\section{Transfer function of a projection lens with rough mirrors}

Let $\mathbf u$ be the transverse direction cosines of a ray at an image point and $\mathbf q$ the spatial frequency in the image plane, in cycles per length. The height errors $h_i$ of the mirrors are independent, stationary Gaussian fields of zero mean, with autocovariance $C_i(\mathbf s)=\langle h_i(\mathbf r)h_i(\mathbf r+\mathbf s)\rangle$ and $\sigma_i^2=C_i(0)$. Incidence is taken as normal, and diffraction between the mirrors is left out. A change $\Delta\mathbf u$ then moves the ray by $z_i\Delta\mathbf u$ on mirror $i$, which defines the effective distance $z_i$. The pupil function is $P=P_0e^{i\phi}$ with
\begin{equation}
\phi(\mathbf u)=\frac{4\pi}{\lambda}\sum_i h_i(\mathbf r_i+z_i\mathbf u),
\label{eq:phase}
\end{equation}
where $\mathbf r_i$ is the point at which the ray $\mathbf u=0$ meets mirror $i$. The incoherent transfer function is
\begin{equation}
H(\mathbf q)=\frac{\int P(\mathbf u+\lambda\mathbf q/2)\,P^*(\mathbf u-\lambda\mathbf q/2)\,d^2u}{\int |P(\mathbf u)|^2\,d^2u},
\label{eq:otf}
\end{equation}
and $H_0$ is its value for smooth mirrors. Write $\phi_\pm=\phi(\mathbf u\pm\lambda\mathbf q/2)$ and
\begin{equation}
g^2(\mathbf q)=\sum_i\left(\frac{4\pi}{\lambda}\right)^2\left[C_i(0)-C_i(\lambda z_i\mathbf q)\right],
\qquad
G=\sum_i\left(\frac{4\pi\sigma_i}{\lambda}\right)^2 .
\label{eq:g}
\end{equation}

\subsection*{A wrong attempt}

\textbf{This derivation is wrong.} Phase common to both pupil points cancels in Eq.~\eqref{eq:otf}. What remains has variance $g^2$, and a Gaussian phase of variance $g^2$ has the mean amplitude factor $e^{-g^2/2}$. Hence
\begin{equation}
\left\langle e^{i(\phi_+-\phi_-)}\right\rangle=e^{-g^2/2},
\qquad
\langle H\rangle=H_0\,e^{-g^2/2}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Where all $C_i(\lambda z_i\mathbf q)$ vanish, this gives $\langle H\rangle/H_0=e^{-G/2}$.

\subsection*{The symptom}

At such a $\mathbf q$ the jointly Gaussian phases $\phi_+$ and $\phi_-$ are uncorrelated and therefore independent. Each has variance $G$, so the mean of the product factorises:
\begin{equation}
\left\langle e^{i\phi_+}\right\rangle\left\langle e^{-i\phi_-}\right\rangle
=e^{-G/2}\,e^{-G/2}=e^{-G}.
\label{eq:symptom}
\end{equation}
The attempt has $e^{-G/2}$, the factor of one amplitude alone.

\subsection*{The faulty line}

The fault is the first equality in Eq.~\eqref{eq:wrong}. It inserts $g^2$ as the variance of $\phi_+-\phi_-$, although both amplitudes contribute to that variance.

\subsection*{The mended derivation}

Independence of the mirrors and stationarity give
\begin{equation}
\left\langle(\phi_+-\phi_-)^2\right\rangle
=\sum_i\left(\frac{4\pi}{\lambda}\right)^2 2\left[C_i(0)-C_i(\lambda z_i\mathbf q)\right]=2g^2 .
\label{eq:variance}
\end{equation}
For a Gaussian $X$ of zero mean, $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$, so the mean phase factor is $e^{-g^2}$. It does not depend on $\mathbf u$ and leaves the integral in Eq.~\eqref{eq:otf}. The denominator is not random, because $|P|=|P_0|$. Therefore
\begin{equation}
\langle H(\mathbf q)\rangle=H_0(\mathbf q)\exp\left\{-\sum_i\left(\frac{4\pi}{\lambda}\right)^2\left[C_i(0)-C_i(\lambda z_i\mathbf q)\right]\right\}.
\label{eq:result}
\end{equation}
The ratio $\langle H\rangle/H_0$ is 1 at $\mathbf q=0$ and $e^{-G}$ where all the covariances vanish.

\subsection*{The size of the error}

Take a six-mirror EUV scanner with $\lambda=13.5$~nm and a flare-band roughness of 0.1~nm rms on each mirror. Then $G=0.0520$. Where the covariances vanish, the correct ratio is 0.9493, and the attempt gives 0.9743.

The correct mean point image splits into $e^{-G}$ times the smooth-mirror image and a remainder with transfer function $H_0(e^{-g^2}-e^{-G})$. At $\mathbf q=0$ this equals $1-e^{-G}$, the share of the light in the flare: 5.07\,\%. The attempt puts it at 2.57\,\%, too low by the factor
\begin{equation}
\frac{1-e^{-G}}{1-e^{-G/2}}=1+e^{-G/2}=1.97.
\label{eq:ratio}
\end{equation}

The correct flare share $1-e^{-G}$ is compared with the attempt's $1-e^{-G/2}$ as a function of the rms roughness, taken equal on all six mirrors, at $\lambda=13.5$~nm. The attempt is too low at every nonzero roughness, and the gap widens over the plotted range. The vertical line marks the 0.1~nm of the example.

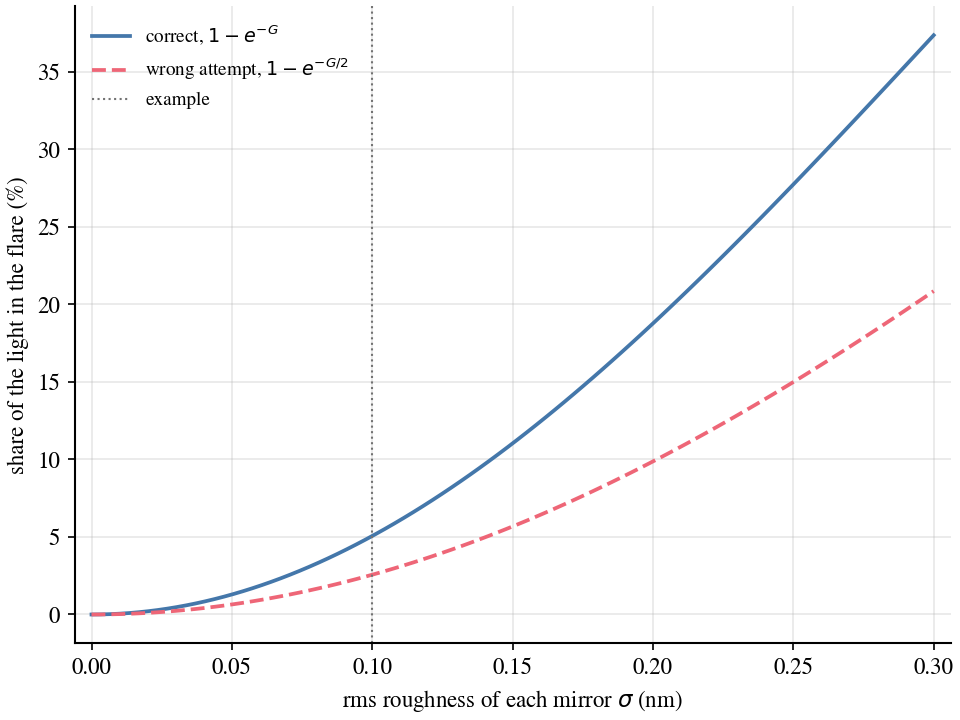

